Tile frequencies and vertex densities from inflation matrices

1. Premises and conventions

When a tiling is built by repeated enlargement and subdivision, a small matrix fixes how many tiles and vertices it has per unit area or volume. We derive these densities from three premises.

Premise 1. Space of dimension d = 2 or 3 is filled, without gaps or overlaps, by finitely many types of tile. The tiles are convex polygons meeting edge to edge, or parallelepipeds meeting face to face. All edges have length a. Rotated and mirrored copies count as one type. Type i has volume vᵢaᵈ, where "volume" means area if d = 2.

Premise 2. There is an inflation rule: enlarge all lengths by a factor λ > 1, then redivide space into tiles of the original size. Each new tile is credited to enlarged tiles within a fixed distance of it, with rational weights that sum to one. An enlarged tile of type j receives Mᵢⱼ tiles of type i, whatever its surroundings, and their total volume equals its own. Every Mᵢⱼ is positive.

Premise 3. For every whole number k, the tiling is the result of k inflations of some tiling made of the same tiles.

For each tiling below, the existence of such a rule with the stated λ is taken as given. Column j of the inflation matrix M lists the content of enlarged tile j, so one inflation turns a column vector of tile counts n into Mn. Matrices are written row by row, with semicolons between rows, and ᵀ denotes the transpose. Densities are limits over discs or balls of growing radius.

2. Tile densities

Enlargement multiplies volumes by Λ = λᵈ. The volume balance of Premise 2 therefore reads

Σᵢ vᵢMᵢⱼ = Λvⱼ, or vᵀM = Λvᵀ.  (1)

The tile volumes thus form a positive left eigenvector of M.

The Perron–Frobenius theorem states that a matrix with positive entries has a simple positive eigenvalue that exceeds all others in modulus. Its left and right eigenvectors can be chosen positive, and no other eigenvalue has a positive eigenvector. By (1), this Perron eigenvalue is Λ. Call its positive right eigenvector f:

Mf = Λf.  (2)

Split any count vector as n = cf + u, where u lies in the invariant subspace of the other eigenvalues. The left eigenvector v is orthogonal to that subspace, so c = (v·n)/(v·f). Repeated multiplication by M/Λ leaves f unchanged and drives u to zero. Hence

(M/Λ)ᵏn → f (v·n)/(v·f) as k → ∞.  (3)

Now take a large ball of volume V in the tiling. By Premise 3 its tiles descend from ancestors k inflations back; let n count these ancestors. Apart from boundary terms, V = Λᵏaᵈ(v·n) and the ball holds Mᵏn tiles. At fixed k the boundary layer has a fixed thickness, so its share vanishes as the ball grows. The counts per volume are then (M/Λ)ᵏn/(aᵈ v·n).

The vector n/(v·n) is bounded, because no count is negative and every vᵢ is positive. We can therefore let k grow and apply (3), whatever the mixture of ancestors. The number of tiles of type i per unit volume is

ρᵢ = fᵢ/(aᵈ v·f).  (4)

The tile frequencies, meaning the shares by number, are fᵢ/Σⱼfⱼ. The normalisation of f cancels in both results.

3. Vertex density

Share each vertex among the tiles that meet there, in proportion to their corner angles. In the plane the angles around a vertex add to 2π, and those of a polygon with p sides add to (p − 2)π. The polygon therefore owns w = (p − 2)/2 vertices: 1/2 for a triangle and 1 for a square or rhomb.

In space the solid angles around a vertex add to 4π. The eight corners of a parallelepiped also add to 4π, since in a lattice of its translates each corner occurs once around a lattice point. So w = 1.

Summing wᵢρᵢ over the tile types gives the vertex density

ρ = (w·f)/(aᵈ v·f).  (5)

4. What an irrational ratio proves

A period is a nonzero translation that maps the tiling onto itself. A tiling with d independent periods has a unit cell containing a whole number of tiles of each type, so all its frequency ratios are rational. One irrational ratio therefore rules out a unit cell.

It does not rule out a single period: rows of squares and rows of triangles can be stacked in any proportion and still repeat along the rows. Suppose, however, that the set of periods of a plane tiling is invariant under a rotation by 72°, 45° or 30°. One period would then generate a second, independent one, so a tiling with an irrational ratio has no period at all.

5. Tilings with two tile types

If v₁/v₂ is irrational, (1) determines M. Each column solves M₁ⱼv₁ + M₂ⱼv₂ = Λvⱼ in rational numbers, and the difference of two distinct solutions would make v₁/v₂ rational. Once M is known, the first row of (2) gives

f₁/f₂ = M₁₂/(Λ − M₁₁).  (6)

Penrose tiling. Let τ = (1 + √5)/2, so that τ² = τ + 1 and τ² + 1 = √5 τ. The thick and thin rhombs have v = (sin 72°, sin 36°) = (τ, 1) sin 36°. With λ = τ we have Λ = τ², and the balances are Λτ = 2τ + 1 and Λ = τ + 1. Thus

M = [2, 1; 1, 1], thick:thin = 1/(τ − 1) = τ,

ρa² = (τ + 1)/[(τ² + 1) sin 36°] = τ/(√5 sin 36°) = 1.231.

Ammann–Beenker tiling. The 45° rhomb and the square have v = (1/√2, 1). With λ = 1 + √2 we have Λ = 3 + 2√2, and the balances are Λ/√2 = 3/√2 + 2 and Λ = 4/√2 + 3. Thus

M = [3, 4; 2, 3], rhomb:square = 4/(2√2) = √2.

For f = (√2, 1) we find v·f = 2, so

ρa² = (1 + √2)/2 = 1.207.

Three-dimensional Ammann tiling. Each tile is a rhombohedron spanned by three edges with equal mutual cosines: γ = 1/√5 for the prolate tile and γ = −1/√5 for the oblate one. The squared volume is the determinant of the edges' scalar products, 1 − 3γ² + 2γ³ = (2/5)(1 ± 1/√5), in units of a⁶. This gives v₁ = 0.7608, v₂ = 0.4702 and v₁/v₂ = τ. With λ = τ³, repeated use of τ² = τ + 1 gives Λ = τ⁹ = 34τ + 21 and Λτ = 55τ + 34. Thus

M = [55, 34; 34, 21], prolate:oblate = 34/(34τ − 34) = τ,

ρa³ = (τ + 1)/[(τ² + 1)v₂] = τ/(√5 v₂) = 1.539.

Twelvefold square-triangle tiling. The equilateral triangle and the square have v = (√3/4, 1). With λ = 2 + √3 we have Λ = 7 + 4√3, and the balances are Λ√3/4 = 7(√3/4) + 3 and Λ = 16(√3/4) + 7. Thus

M = [7, 16; 3, 7], triangle:square = 16/(4√3) = 4/√3.

For f = (4/√3, 1) and w = (1/2, 1) we find v·f = 2 and w·f = 2/√3 + 1, so

ρa² = 1/2 + 1/√3 = 1.077.

All four ratios are irrational, so none of these tilings has a unit cell.

The vertex density soon forgets the starting tile: from either ancestor it approaches ρa² = 1.231 in the Penrose tiling and 1.077 in the square-triangle tiling, as (3) requires. The curves show (w·Mᵏn)/(Λᵏ v·n), the vertices per area a² after k inflations of a single tile, interpolated between whole values of k. Both matrices have the second eigenvalue 1/Λ, so each inflation divides the deviation by Λ², which is 6.85 for the Penrose tiling and 194 for the square-triangle tiling.

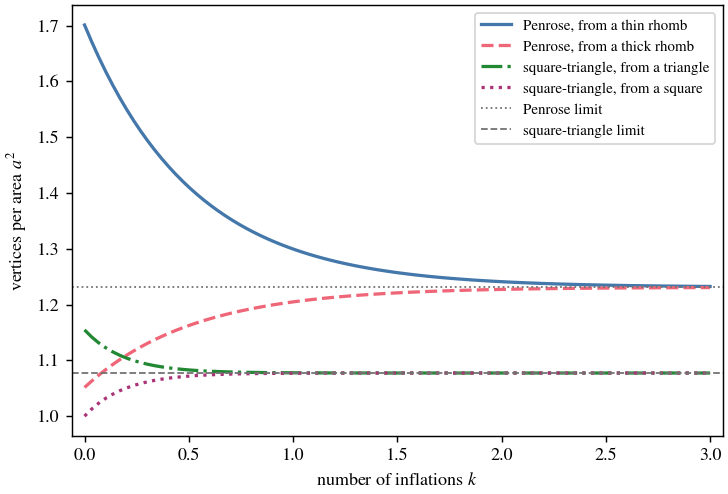

6. Triangles, squares and rhombs

Add a 30° rhomb as a third type, keeping λ = 2 + √3. In the order triangle, square, rhomb,

v = (√3/4, 1, 1/2), w = (1/2, 1, 1).

Two rhombs have the area of one square, so (1) no longer determines M and we must specify the rule.

Centre a regular dodecagon of edge a on every vertex of the enlarged tiling, with sides perpendicular to the enlarged edges. Its area is (6 + 3√3)a² and its width across flats is a cot 15° = λa, so the dodecagons at the two ends of an edge share a side. By the angle count of Section 3, an enlarged triangle contains sectors totalling half a dodecagon, and an enlarged square or rhomb contains sectors totalling one.

In the triangle, the sectors leave a gap that is one original triangle. In the square, they leave a four-pointed star made of one square and four triangles.

In the rhomb, the height λa/2 keeps all four sectors inside the tile. The obtuse corners are 2λa sin 15° apart, which equals the dodecagon's circumradius R, with R² = λa². Their dodecagons overlap in an octagon formed by two caps of four sides each, with area

R²(4 sin 30° − sin 120°) = (5/2 + √3)a².

Since (6 + 3√3) − (5/2 + √3) = Λ/2, no gap remains.

As the model's rule, assume that each dodecagon is filled with the tile counts D = (12, 5, 2) and each overlap with O = (4, 2, 1), and that the fillings can be oriented to agree in every overlap. These counts reproduce the two areas. Crediting each dodecagon by corner angle, adding the gaps and subtracting the doubly counted overlap gives the columns

triangle: D/2 + (1, 0, 0) = (7, 5/2, 1),
square: D + (4, 1, 0) = (16, 6, 2),
rhomb: D − O = (8, 3, 1).

Hence

M = [7, 16, 8; 5/2, 6, 3; 1, 2, 1].

Its characteristic polynomial is x(x² − 14x + 1), whose largest root is Λ = 7 + 4√3, as (1) requires.

Put f = (t, 1, r). The first row of (2), 7t + 8(2 + r) = Λt, gives 2 + r = √3 t/2. The second row, 5t/2 + 3(2 + r) = Λ, then becomes t(5 + 3√3)/2 = 7 + 4√3. Solving,

triangle:square:rhomb = (1 + √3) : 1 : (√3 − 1)/2.  (7)

These ratios are irrational, so this tiling has no unit cell either. With v·f = (3 + √3)/2 and w·f = 1 + √3, equations (4) and (5) give

(ρ₁, ρ₂, ρ₃)a² = (2/√3, 1 − 1/√3, 2/√3 − 1),  (8)

ρa² = 2/√3.  (9)

The entries of (8) add to √3, so the frequencies are 2/3, (√3 − 1)/3 and (2 − √3)/3. The share of the area covered by type i is ρᵢvᵢa².

7. Numerical illustration: a dodecagonal film on Pt(111)

Consider a BaTiO₃-derived dodecagonal film on Pt(111) with tile edge a = 0.685 nm. We model it as a flat, defect-free triangle-square-rhomb tiling that obeys the assumed rule of Section 6, so the following values are the model's.

Equation (7) gives triangle:square:rhomb = 2.73 : 1 : 0.366, and (8) gives

Triangles: 2.46 per nm², making up 66.7% of the tiles and 50.0% of the area.
Squares: 0.901 per nm², making up 24.4% of the tiles and 42.3% of the area.
Rhombs: 0.330 per nm², making up 8.9% of the tiles and 7.7% of the area.

By (9), each vertex takes up an area √3 a²/2 = 0.406 nm². The vertex density is

ρ = 2.46 nm⁻² = 2.46 × 10¹⁴ cm⁻²,

which is 7.2% higher than the 2.30 × 10¹⁴ cm⁻² of the square-triangle tiling with the same edge.